**Maialle–Silva–Sham valley depolarisation of two-dimensional excitons**

**Statement**

A monolayer semiconductor has two bright exciton species, + and −, one in each of two valleys. Each species couples to one circular polarisation of light. Let K be the centre-of-mass wavevector of an exciton, M its mass, and q the wavenumber of light in the surrounding medium at the exciton frequency. Let Γ0 be the rate at which the polarisation amplitude of an exciton with K = 0 decays by emission; its population then decays at 2Γ0. The long-range exchange interaction makes the valley pseudospin precess at the angular frequency

Ω(K) = Γ0 K/q for K ≫ q.

If collisions interrupt the precession early, the circular polarisation decays at the rate

1/τz = ⟨Ω² τ2⟩,

where τ2 is the relaxation time of the second angular harmonic and ⟨…⟩ is the thermal average. Linear alignment decays at 1/(2τz). For τ2 independent of K,

1/τz = 2MkT Γ0² τ2/(ħ²q²).

Under steady excitation with initial polarisation P0 and exciton lifetime τ, the circular polarisation is

P = P0/(1 + τ/τz).

The premises are:

- The excitons are non-degenerate, with kinetic energy ħ²K²/(2M) and ħΩ ≪ kT.
- Collisions conserve the pseudospin, and they keep the isotropic part of its distribution thermal.
- The precession angle between collisions is small, Ωτ2 ≪ 1, and τ2 ≪ τ.
- The linear law for Ω is adopted at all K in thermal averages.

Conventions: fields vary as exp(−iωt), φ is the angle of K in the plane, and the pseudospin S has the components ⟨σx⟩, ⟨σy⟩, ⟨σz⟩ in the basis (+, −), weighted by the exciton density. The problems below prove the statement in order.

**Problem 1. Splitting of longitudinal and transverse excitons**

An exciton sheet at z = 0 lies in a uniform medium of permittivity εε0. Its in-plane polarisation per area, p, obeys (ω0 − ω)p = A E with A > 0, where E is the in-plane field produced by the sheet. Find the splitting between excitons with p parallel and perpendicular to K, for K > q.

**Solution.** With κ = √(K² − q²), the splitting is

Ω = ωL − ωT = Γ0 K²/(qκ), which tends to Γ0 K/q for K ≫ q.

Proof. Maxwell's equations, with ∇·(εε0E) = −∇·(pδ(z)), give

∇²E + q²E = −(1/εε0)[q² p δ(z) + ∇(∇·(p δ(z)))].

For p parallel to K, the in-plane part of the last term is −K² p δ(z). The in-plane field therefore satisfies

E″ − κ²E = −s δ(z),

with sL = (q² − K²)p/(εε0) = −κ²p/(εε0) for the longitudinal case and sT = q²p/(εε0) for the transverse case. The solution that vanishes far from the sheet is E = s exp(−κ|z|)/(2κ). At z = 0 this gives

EL = −κp/(2εε0), ET = q²p/(2κεε0).

Inserting these fields in the resonance condition gives

ωL = ω0 + Aκ/(2εε0), ωT = ω0 − Aq²/(2κεε0).

Here A is small enough that q may be taken at ω0. At K = 0 the outgoing wave is E = iqp exp(iq|z|)/(2εε0), so ω = ω0 − iAq/(2εε0). Hence Γ0 = Aq/(2εε0). Eliminating A,

ωL − ωT = Γ0(κ/q + q/κ) = Γ0(κ² + q²)/(qκ) = Γ0K²/(qκ).

For K ≫ q, κ tends to K, and the linear law follows.

**Problem 2. Precession of the valley pseudospin**

Write the splitting of Problem 1 in the valley basis and find the equation of motion of S.

**Solution.** Apart from a common energy, the Hamiltonian is

H = (ħΩ/2)(cos 2φ σx + sin 2φ σy),

and the pseudospin precesses as dS/dt = **Ω** × S, with **Ω** = Ω(cos 2φ, sin 2φ, 0).

Proof. Choose phases such that + has the polarisation vector (1, i)/√2 and − has (1, −i)/√2. The longitudinal state, polarised along (cos φ, sin φ), and the transverse state, polarised along (−sin φ, cos φ), are then

L = (e^(−iφ), e^(iφ))/√2, T = (−i e^(−iφ), i e^(iφ))/√2.

The Hamiltonian is ħωL|L⟩⟨L| + ħωT|T⟩⟨T|. Its splitting part is (ħΩ/2)(|L⟩⟨L| − |T⟩⟨T|). The difference of projectors has zero diagonal elements and the off-diagonal elements e^(−2iφ) and e^(2iφ), which is cos 2φ σx + sin 2φ σy.

The Heisenberg equation dσ/dt = (i/ħ)[H, σ] gives, for the third component,

dσz/dt = Ω(cos 2φ σy − sin 2φ σx).

This is the z component of **Ω** × S. The other components follow in the same way:

dSx/dt = Ω sin 2φ Sz, dSy/dt = −Ω cos 2φ Sz.

A reversal of K leaves **Ω** unchanged, because φ enters through 2φ. Relaxation of the second harmonic, rather than of the first, therefore controls the memory of the precession axis.

**Problem 3. The collision time τ2**

Elastic, pseudospin-conserving collisions turn K by an angle θ at the rate w(θ)dθ/2π, with w(θ) = w(−θ). Find the relaxation rate of the nth angular harmonic. Compare τ1 and τ2 for w = w0(1 + cos θ).

**Solution.** The rate is

1/τn = ∫ w(θ)(1 − cos nθ) dθ/2π, with θ from −π to π.

For the given w, τ2 = 1/w0 and τ1 = 2τ2.

Proof. Gain and loss at the direction φ give

(∂S/∂t)coll = ∫ w(θ)[S(φ − θ) − S(φ)] dθ/2π.

Insert S ∝ e^(inφ). The factor e^(−inθ) − 1 multiplies S, and its odd part cancels because w is even. What remains is −(1 − cos nθ), which proves the formula.

For w = w0(1 + cos θ), the integral for n = 1 is w0(1 − 1/2) = w0/2. For n = 2 the integral is w0, since cos 2θ is orthogonal to both 1 and cos θ. The momentum relaxation time τ1 thus differs from τ2 in this example.

If two independent mechanisms act together, their functions w add. Their rates therefore add as well:

1/τ2 = 1/τ2,0 + 1/τ2,e.

For collisions that also exchange energy, the kinetic model below takes τ2 as the relaxation time of the second harmonic at each K, and it keeps this addition rule as a premise.

**Problem 4. Decay of circular polarisation**

Let the isotropic part of Sz be s(t)f(K), where f is the thermal distribution with ∫f d²K = 1. Find the decay of s after a circularly polarised start, first for τ2 independent of K.

**Solution.** The polarisation obeys

d²s/dt² + (1/τ2) ds/dt + ⟨Ω²⟩ s = 0,

and for g = τ2√⟨Ω²⟩ ≪ 1 it decays at 1/τz = ⟨Ω²⟩τ2. If τ2 depends on K, the rate is ⟨Ω²τ2⟩.

Proof. Precession about **Ω** turns Sz into a transverse component perpendicular to **Ω**. Write this component as

Sx = −u sin 2φ, Sy = u cos 2φ,

with u = u(K, t). The equations for Sx and Sy in Problem 2, with relaxation of the second harmonic added, both reduce to

∂u/∂t = −Ω f s − u/τ2.

The z component of **Ω** × S is Ωu(cos² 2φ + sin² 2φ) = Ωu. Collisions conserve the sum of Sz over K, so

ds/dt = ∫ Ωu d²K = U.

Multiplying the equation for u by Ω and integrating over K gives dU/dt = −⟨Ω²⟩s − U/τ2. Eliminating U gives the stated second-order equation.

A solution exp(−λt) requires λ² − λ/τ2 + ⟨Ω²⟩ = 0, hence

λ = [1 ∓ √(1 − 4g²)]/(2τ2).

For g → 0 the smaller root tends to g²/τ2 = ⟨Ω²⟩τ2, and the larger one tends to 1/τ2. The start s = s(0), U = 0 gives the slow term the weight λ₊/(λ₊ − λ₋), where λ₊ is the larger root and λ₋ the smaller. This weight tends to 1, so the slow term describes the decay.

If τ2 depends on K and Ωτ2 ≪ 1, u follows s with the value u = −Ωτ2 f s. Then

ds/dt = −s∫Ω²τ2 f d²K = −⟨Ω²τ2⟩s.

Shorter collision times give slower depolarisation: each free flight turns S by a smaller angle, and the turns about different axes add incoherently.

**Problem 5. Decay of linear alignment**

The excitons start with their isotropic pseudospin along x, which means linear polarisation along x. Find the decay rate for Ωτ2 ≪ 1.

**Solution.** Linear alignment decays at

1/τlin = ⟨Ω²τ2⟩/2 = 1/(2τz).

Proof. Let s f now be the isotropic part of Sx. From Problem 2, dSz/dt = −Ω sin 2φ s f − Sz/τ2. In the slow regime,

Sz = −Ωτ2 sin 2φ s f.

Its action back on the in-plane components is

dSx/dt = −Ω²τ2 sin² 2φ s f,
dSy/dt = Ω²τ2 sin 2φ cos 2φ s f.

The angular average of sin² 2φ is 1/2, and that of sin 2φ cos 2φ is zero. Averaging over K gives ds/dt = −⟨Ω²τ2⟩s/2. The remaining terms are fourth harmonics of relative order Ω²τ2τ4, which are dropped under the premise that Ωτ4 is small too.

The factor 1/2 has a direct geometric reading. A field component turns only the pseudospin components perpendicular to itself. Both in-plane field components turn Sz, while one of them turns Sx.

**Problem 6. Thermal average**

Evaluate 1/τz for f ∝ exp(−ħ²K²/(2MkT)), with the linear law for Ω. Let τ2 = τT(E/kT)^r, where E = ħ²K²/(2M) and r > −2.

**Solution.** Define the thermal wavenumber KT = √(2MkT)/ħ. Then ⟨K²⟩ = KT², and

1/τz = (Γ0KT/q)² τT Γ(2 + r),

where Γ(2 + r) is the gamma function. For r = 0 this becomes 2MkT Γ0² τ2/(ħ²q²).

Proof. With x = E/kT = K²/KT², the area element K dK is proportional to dx, so the normalised distribution is e^(−x)dx. Thus ⟨K²⟩ = KT²∫x e^(−x)dx = KT². Equivalently, the mean kinetic energy is kT in two dimensions. Including the energy dependence of τ2 gives

⟨Ω²τ2⟩ = (Γ0KT/q)² τT ∫x^(1+r) e^(−x) dx,

with x from 0 to ∞. The integral is Γ(2 + r), and Γ(2) = 1.

The same distribution places the fraction 1 − exp(−q²/KT²) of the excitons at K < q. This fraction measures the part of the thermal population for which the splitting formula of Problem 1 was not derived.

**Problem 7. Steady polarisation**

Excitons are created at the rate G per area with circular polarisation P0, and they disappear with the lifetime τ, which is independent of K and valley. Find their steady polarisation for τ2 ≪ τ.

**Solution.** P = P0/(1 + τ/τz). For linear alignment with initial degree P0,lin, Plin = P0,lin/(1 + τ/(2τz)).

Proof. The exciton density N and the total pseudospin s obey

dN/dt = G − N/τ,
ds/dt = GP0 − s/τ − s/τz.

In the steady state N = Gτ and s = GP0/(1/τ + 1/τz). Their ratio s/N is the stated P. Replacing 1/τz by 1/(2τz) gives the linear result.

The condition on τ2 follows from Problem 4 with the loss rate 1/τ added to both equations, for τ2 independent of K:

0 = GP0 − s/τ + U,
0 = −⟨Ω²⟩s − U(1/τ2 + 1/τ).

Elimination of U gives

P = P0/[1 + ⟨Ω²⟩ττ2/(1 + τ2/τ)].

For τ2 ≪ τ the inner denominator tends to 1, and P0/(1 + τ/τz) is recovered.

**Problem 8. Electron-doped model sheet with a shortened scattering time**

Consider a model two-valley sheet at 300 K whose excitons couple weakly to light. The assumed exciton parameters are M = 0.7 me, photon energy 2 eV, refractive index 2 of the surroundings, ħΓ0 = 0.01 meV and τ = 10 ps. Without added electrons the assumed scattering time is τ2,0 = 0.3 ps. Electron doping adds a scattering channel with the assumed time τ2,e = 0.15 ps. Both times are independent of K, and doping is assumed to leave the other parameters unchanged.

(a) Find the precession frequency at KT and the collision time with doping. (b) Find τz and the steady polarisation with and without doping. (c) Find the τ2,e that raises P/P0 to 0.85.

**Solution.** Doping raises P/P0 in this model from 0.555 to 0.789. These values belong to the assumed parameters.

(a) The wavenumber of light is q = 0.0203 nm⁻¹, and the thermal wavenumber is KT = 0.689 nm⁻¹. The linear law gives

ΩT = Γ0KT/q = 0.517 ps⁻¹, or ħΩT = 0.340 meV.

Adding the collision rates gives

τ2 = 1/(1/τ2,0 + 1/τ2,e) = 0.100 ps.

The premises can be checked with these numbers:

- Precession angle: ΩTτ2 is 0.155 without doping and 0.0517 with doping.
- Thermal energy: ħΩT/kT = 0.0132.
- Light cone: the fraction of excitons at K < q is 8.65 × 10⁻⁴.
- Definition of K between collisions: kTτ2/ħ = 3.93 with doping, which exceeds 1.
- Continuous sheet: the sheet is assumed to have a triangular lattice with the constant a = 0.3 nm. Its shortest reciprocal lattice vector is 4π/(√3a) = 24.2 nm⁻¹, and KT is 0.0285 of this length.

(b) Since ⟨Ω²⟩ = ΩT², the depolarisation time is τz = 1/(ΩT²τ2). The results are:

- Without doping: τz = 12.5 ps, P/P0 = 0.555, and Plin/P0,lin = 0.714.
- With doping: τz = 37.5 ps, P/P0 = 0.789, and Plin/P0,lin = 0.882.

The depolarisation time grows by the factor τ2,0/τ2 = 3.00, because ΩT is the same in both cases. The polarisation rises by the smaller factor 1.42, since the lifetime τ limits how long depolarisation can act.

(c) Solving P/P0 = 1/(1 + τΩT²τ2) for the collision time gives

τ2 = (P0/P − 1)/(τΩT²) = 0.0661 ps.

Subtracting the rate present without doping gives

τ2,e = 1/(1/τ2 − 1/τ2,0) = 0.0849 ps.

This is shorter than the value assumed in (b), so the higher target requires faster relaxation of the second harmonic by exciton–electron collisions.

The circular polarisation falls towards its undoped value P/P0 = 0.555 as τ2,e lengthens, while the linear curve stays above the circular one. Both steady polarisations, each divided by its initial value, are plotted against τ2,e at 300 K with τ2,0 = 0.3 ps, τ = 10 ps, ħΓ0 = 0.01 meV and the other parameters of the model sheet held fixed. The circular curve crosses the target 0.85 at τ2,e = 0.0849 ps.

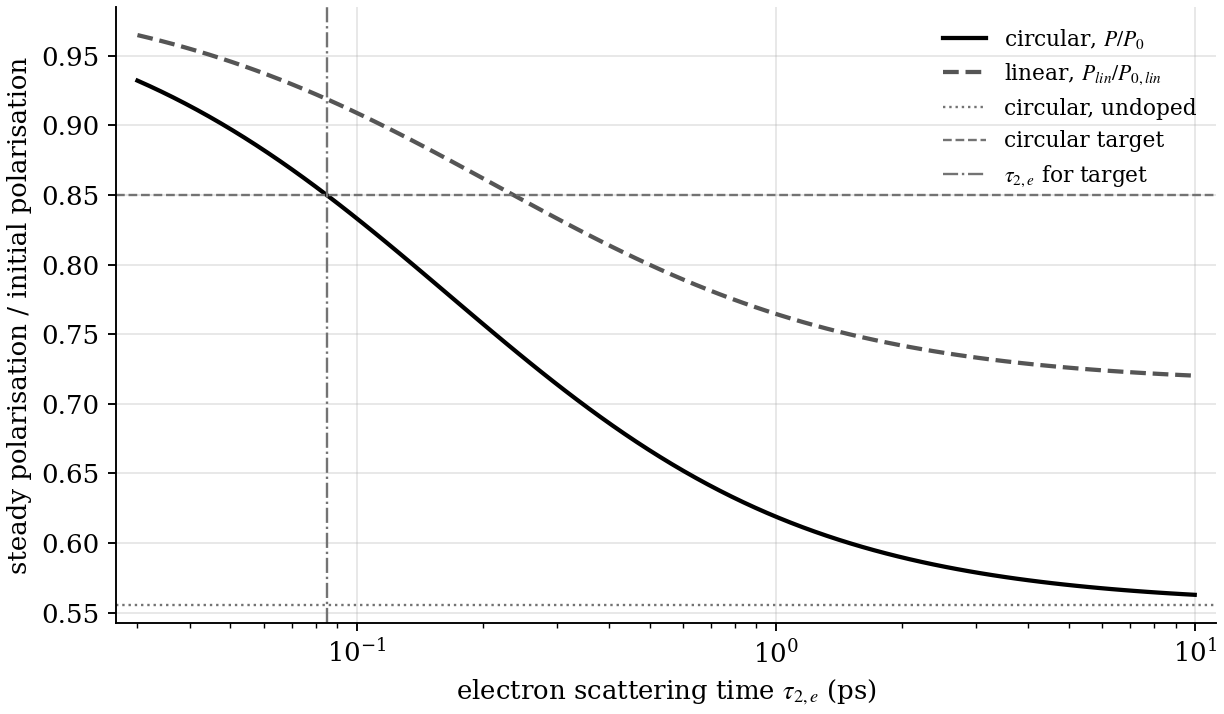

